\textbf{Student:} A silicon wafer contains Cr, its back carries a p$^+$ layer that collects Cr, and I have one hour in the furnace. Heat speeds up the transfer. Why not take the highest temperature allowed?

\textbf{Lecturer:} Because two quantities rise with temperature: the transfer rate and the amount that stays in the wafer at equilibrium. Let us set up a model containing both. The wafer has thickness $W$, the layer thickness $a$, and their Cr concentrations are $N$ and $N_a$. The premises are:
\begin{enumerate}
\item Cr is dilute and uniform within each region, and none enters or leaves the pair. At the start all of it is in the wafer, at concentration $N_0$.
\item At equilibrium $N_a=SN$, with segregation coefficient $S=S_0e^{H/(k_BT)}$ and $H>0$.
\item The flux per area into the layer is $J=v\,(N-N_a/S)$, with transfer velocity $v=v_0e^{-Q/(k_BT)}$ and $Q>0$.
\item The temperature $T$ is constant for the time $t$, and transfer during heating and cooling is left out of the model.
\end{enumerate}
The constants $S_0$, $v_0$, $H$ and $Q$ do not depend on $T$.

\textbf{Student:} Why does the flux contain $N_a/S$ and not $N_a$?

\textbf{Lecturer:} The net flux must vanish at equilibrium, where $N=N_a/S$. Now use conservation,
\begin{equation}
WN+aN_a=WN_0 .
\end{equation}
With $\theta=N/N_0$ for the fraction left in the wafer, this gives $N_a=(W/a)(1-\theta)N_0$. Define
\begin{equation}
R=\frac{W}{aS}=R_0e^{-H/(k_BT)},\quad R_0=\frac{W}{aS_0},\qquad
r=\frac{v}{W}=r_0e^{-Q/(k_BT)},\quad r_0=\frac{v_0}{W}.
\end{equation}
The wafer loses Cr according to $W\,dN/dt=-J$. Division by $WN_0$ yields
\begin{equation}
\frac{d\theta}{dt}=-r\left[\theta-R(1-\theta)\right]=-r\left[(1+R)\theta-R\right].
\end{equation}
This is a linear equation with constant coefficients. Its solution with $\theta(0)=1$ is
\begin{equation}
\theta=\frac{R+e^{-(1+R)rt}}{1+R}.
\end{equation}

\textbf{Student:} So the equilibrium residue is $R/(1+R)$, not $R$.

\textbf{Lecturer:} Yes, and the two agree to leading order when $R\ll1$. Let $T_m$ be the highest temperature allowed, and let $R_m$ be the value of $R$ there. We require $R_m\ll1$. Since $R$ rises with $T$, it is then small at every allowed temperature, and we replace $\theta$ by
\begin{equation}
f=R+e^{-x},\qquad x=rt .
\end{equation}
The number $x$ counts how many time constants $1/r$ fit into the anneal.

\textbf{Student:} You changed an exponent as well as a denominator. When $x$ is large, $e^{-(1+R)x}$ can differ from $e^{-x}$ by a large factor.

\textbf{Lecturer:} Then we bound the error. First, $\theta\le f$, because the numerator of $\theta$ is at most $f$ and its denominator exceeds 1. For the other side use $e^{-Rx}\ge1-Rx$:
\begin{equation}
\theta\ge\frac{f-Rx\,e^{-x}}{1+R}.
\end{equation}
Since $f\ge e^{-x}$ and $f\ge R$, the ratio $Rxe^{-x}/f$ is at most the smaller of $Rx$ and $xe^{-x}$. Take $R_m<1/e$, so that $\ln(1/R)>1$.
\begin{itemize}
\item If $x\le\ln(1/R)$, then $Rx\le R\ln(1/R)$.
\item If $x>\ln(1/R)$, then $xe^{-x}<R\ln(1/R)$, because $xe^{-x}$ falls for $x>1$ and equals $R\ln(1/R)$ at $x=\ln(1/R)$.
\end{itemize}
Since $R\ln(1/R)$ rises with $R$ for $R<1/e$, we have at every allowed temperature
\begin{equation}
g\,f\le\theta\le f,\qquad g=\frac{1-R_m\ln(1/R_m)}{1+R_m}.
\end{equation}
The factor $g$ tends to 1 as $R_m\to0$. The least value of $\theta$ therefore lies between $g$ times the least value of $f$ and that least value itself.

\textbf{Student:} Agreed. Then let us minimise $f$.

\textbf{Lecturer:} Use $\beta=1/(k_BT)$ as the variable. From the two exponential laws, $dR/d\beta=-HR$ and $dx/d\beta=-Qx$ at fixed $t$. Hence
\begin{equation}
\frac{df}{d\beta}=-HR+Q\,x\,e^{-x}.
\end{equation}
An interior minimum requires this to vanish:
\begin{equation}
\boxed{\;rt\,e^{-rt}=\frac{H}{Q}\,R\;}
\end{equation}
Both $r$ and $R$ are taken at the temperature sought.

\textbf{Student:} A zero derivative could also mark a maximum. And for a fixed right-hand side, $xe^{-x}$ rises to $1/e$ at $x=1$ and then falls, so two values of $x$ can satisfy the equation. Which one do I take?

\textbf{Lecturer:} We have to follow $R$ as $x$ changes. Put $\eta=H/Q$. From $x=r_0t\,e^{-Q/(k_BT)}$ we get $e^{-H/(k_BT)}=(x/r_0t)^{\eta}$, and so
\begin{equation}
R=Cx^{\eta},\qquad C=R_0\,(r_0t)^{-\eta}.
\end{equation}
The constant $C$ is the value of $R$ at the temperature where $x=1$. Since $x$ rises with $T$, we may minimise over $x$ instead of $T$:
\begin{equation}
f=Cx^{\eta}+e^{-x},\qquad
x\frac{df}{dx}=x^{\eta}\left[\eta C-G(x)\right],\qquad G(x)=x^{1-\eta}e^{-x}.
\end{equation}
So $f$ falls where $G>\eta C$ and rises where $G<\eta C$. The shape of $G$ follows from
\begin{equation}
\frac{1}{G}\frac{dG}{dx}=\frac{1-\eta}{x}-1 .
\end{equation}
Because $1-\eta<1$, $G$ falls throughout $x\ge1$. Let $x_m$ be the value of $x$ at $T_m$. I now add three conditions:
\begin{equation}
\eta C<\frac1e,\qquad C<1-\frac1e,\qquad x_m>1\ \text{ with }\ x_me^{-x_m}<\eta R_m .
\end{equation}
The first says $G(1)>\eta C$. The last says $G(x_m)<\eta C$, as division by $x_m^{\eta}$ shows. Between 1 and $x_m$ there is thus one root $x_*$, at which $f$ changes from falling to rising.

\textbf{Student:} That covers $x\ge1$. What happens at lower temperatures?

\textbf{Lecturer:} There are two cases.
\begin{itemize}
\item For $\eta\ge1$, $G$ falls for all $x>0$. Then $G>\eta C$ everywhere below $x_*$, so $f$ falls all the way to $x_*$.
\item For $\eta<1$, $G$ starts from 0, rises until $x=1-\eta$ and then falls. A second root $x_1<1-\eta$ appears. There $f$ changes from rising to falling, so $x_1$ is a local maximum.
\end{itemize}
In the second case $f$ starts from 1 at $x\to0$ and stays above 1 up to $x_1$. From $x_1$ to $x_*$ it falls, passing $x=1$ on the way, so
\begin{equation}
f(x_*)<f(1)=C+\frac1e<1 .
\end{equation}
In both cases $x_*$ gives the least $f$ at any allowed temperature. Since $x_*>1$, it is the large root of the boxed condition.

\textbf{Student:} Then how is the hour divided between the two terms? Are they equal at the optimum?

\textbf{Lecturer:} The boxed condition answers that. It gives $e^{-x_*}=\eta R_*/x_*$, where $R_*$ is $R$ at the optimum. Therefore
\begin{equation}
f_{\min}=R_*\left(1+\frac{\eta}{x_*}\right).
\end{equation}
The unfinished part is $\eta/x_*$ times the equilibrium part. The two terms are equal if $x_*=\eta$, and for $x_*>\eta$ the equilibrium part is the larger.

\textbf{Student:} I have heard that the best anneal lasts logarithmically many time constants. But my time is fixed at one hour. What is logarithmic?

\textbf{Lecturer:} The number $x_*$, as a function of the data. The logarithm of the boxed condition reads
\begin{equation}
x_*=\ln\frac{1}{\eta R_*}+\ln x_* .
\end{equation}
Since $R_*$ itself depends on $x_*$, insert $R_*=Cx_*^{\eta}$:
\begin{equation}
x_*-(1-\eta)\ln x_*=L,\qquad L=\ln\frac{1}{\eta C}=\eta\ln(r_0t)-\ln(\eta R_0).
\end{equation}
Let $L\to\infty$ at fixed $\eta$. Then $G(x_*)=e^{-L}\to0$ with $x_*>1$, which forces $x_*\to\infty$. Because $\ln x_*/x_*\to0$, division of the equation by $x_*$ gives $L/x_*\to1$. To leading order $x_*$ is $L$, and $L$ grows with the logarithm of the time.

\textbf{Student:} If I were given a longer anneal, should I then raise the temperature, since $x_*$ grows?

\textbf{Lecturer:} Differentiate with respect to $\ln t$ at fixed material constants. The left side changes by $(x_*+\eta-1)/x_*$ per unit of $x_*$, and $dL/d\ln t=\eta$. Hence
\begin{equation}
\frac{d\ln x_*}{d\ln t}=\frac{\eta}{x_*+\eta-1}.
\end{equation}
The rate at the optimum is $r_*=x_*/t$, so
\begin{equation}
\frac{d\ln r_*}{d\ln t}=\frac{\eta}{x_*+\eta-1}-1=-\frac{x_*-1}{x_*+\eta-1}<0 .
\end{equation}
A lower optimum rate means a lower temperature. The longer anneal should be cooler, although it contains more time constants. The temperature itself follows from $x_*=r_0t\,e^{-Q/(k_BT_*)}$:
\begin{equation}
T_*=\frac{Q}{k_B\ln(r_0t/x_*)} .
\end{equation}

\textbf{Student:} Let us put in numbers for Cr, the p$^+$ back layer and my hour.

\textbf{Lecturer:} We take a model impurity in the role of Cr, so the results belong to the model. The conditions are a thinned wafer of 20 $\mu$m, a p$^+$ layer of 1 $\mu$m, $t=$ 3600 s and $T_m=$ 1300 K. The assumed parameters are $S_0=$ 0.1, $H=$ 1.0 eV, $v_0=$ 30 cm/s and $Q=$ 1.5 eV.

These give $\eta=$ 0.667 and $C=$ 0.140 \%. At the highest temperature $R_m=$ 2.66 \%, and the three conditions on $C$ and $x_m$ are met. Solving the logarithmic equation with $L=$ 6.98 gives
\begin{center}
$x_*=$ 7.66, \quad $T_*=$ 1104 K.
\end{center}
One time constant at this temperature is 470 s. The optimum compares with temperatures 100 K lower and higher as follows.
\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $x=rt$ & $R$ (\%) & $f$ (\%)\\
\hline
1004 & 1.59 & 0.191 & 20.6\\
1104 & 7.66 & 0.544 & 0.591\\
1204 & 28.4 & 1.30 & 1.30
\end{tabular}
\end{center}
In the cooler anneal the unfinished transfer dominates. In the hotter one the equilibrium residue does.

The temperature $T$ is varied in the plot up to $T_m$, with the anneal time fixed at 3600 s and $W$, $a$ and the assumed parameters as above. The fraction $f$ falls steeply to its minimum at $T_*$, then rises and merges with the equilibrium part $R$.

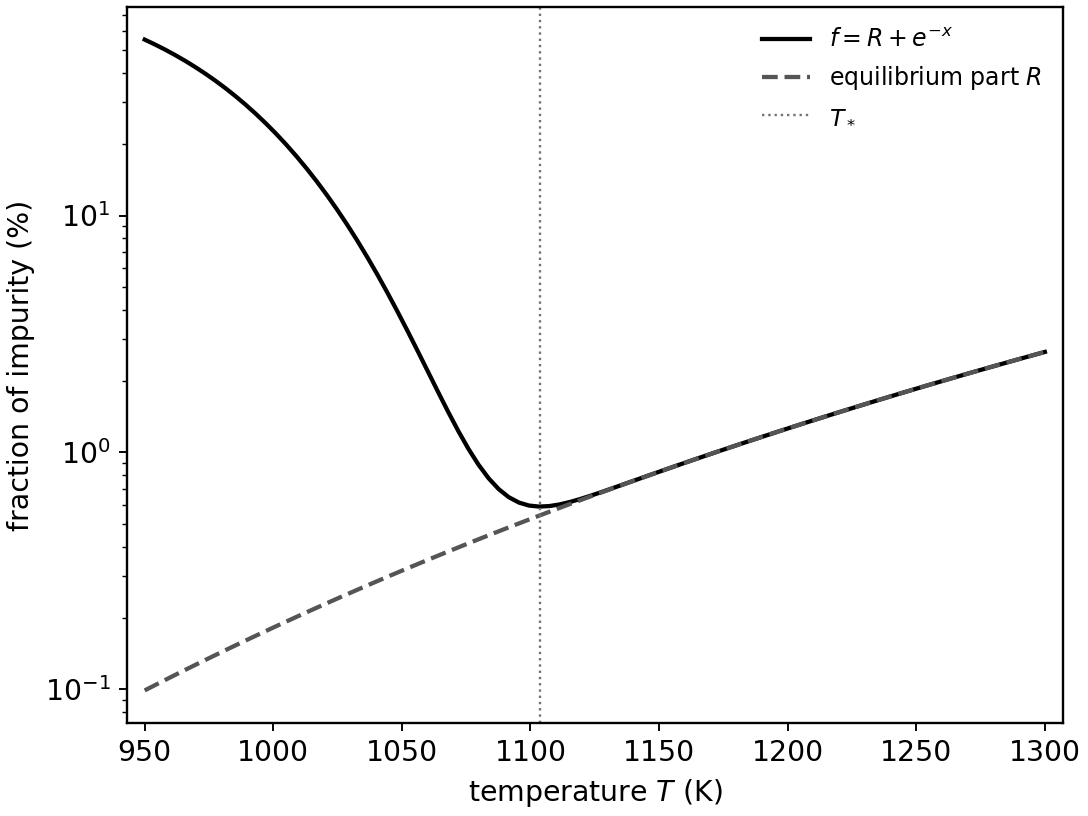

\textbf{Student:} Two objections remain. You minimised $f$ and not $\theta$, and you took the wafer to be uniform.

\textbf{Lecturer:} For the first, minimising $\theta$ numerically gives 1104 K and a remaining fraction of 0.586 \%. The bound holds, with $g=$ 0.880.

For the second, let $z$ be the depth from the front surface, which passes no flux, and let every depth lose Cr at the same rate $J/W$. With diffusivity $D$, the equation $D\,d^2N/dz^2=-J/W$ gives
\begin{equation}
N(z)=N(0)-\frac{Jz^2}{2DW}.
\end{equation}
The drop across the wafer is $JW/(2D)$. Since $J\le vN(W)\le vN(0)$, the relative drop is at most $vW/(2D)$. With an assumed $D=$ 20 $\mu$m$^2$/s at $T_*$, this bound is 2.13 \%, so the wafer is close to uniform in this model. Uniformity within the p$^+$ layer remains a premise.

\textbf{Student:} So for my hour I should set the model furnace to 1104 K, which leaves 0.586 \% of the impurity in the wafer, and going 100 K hotter would leave more.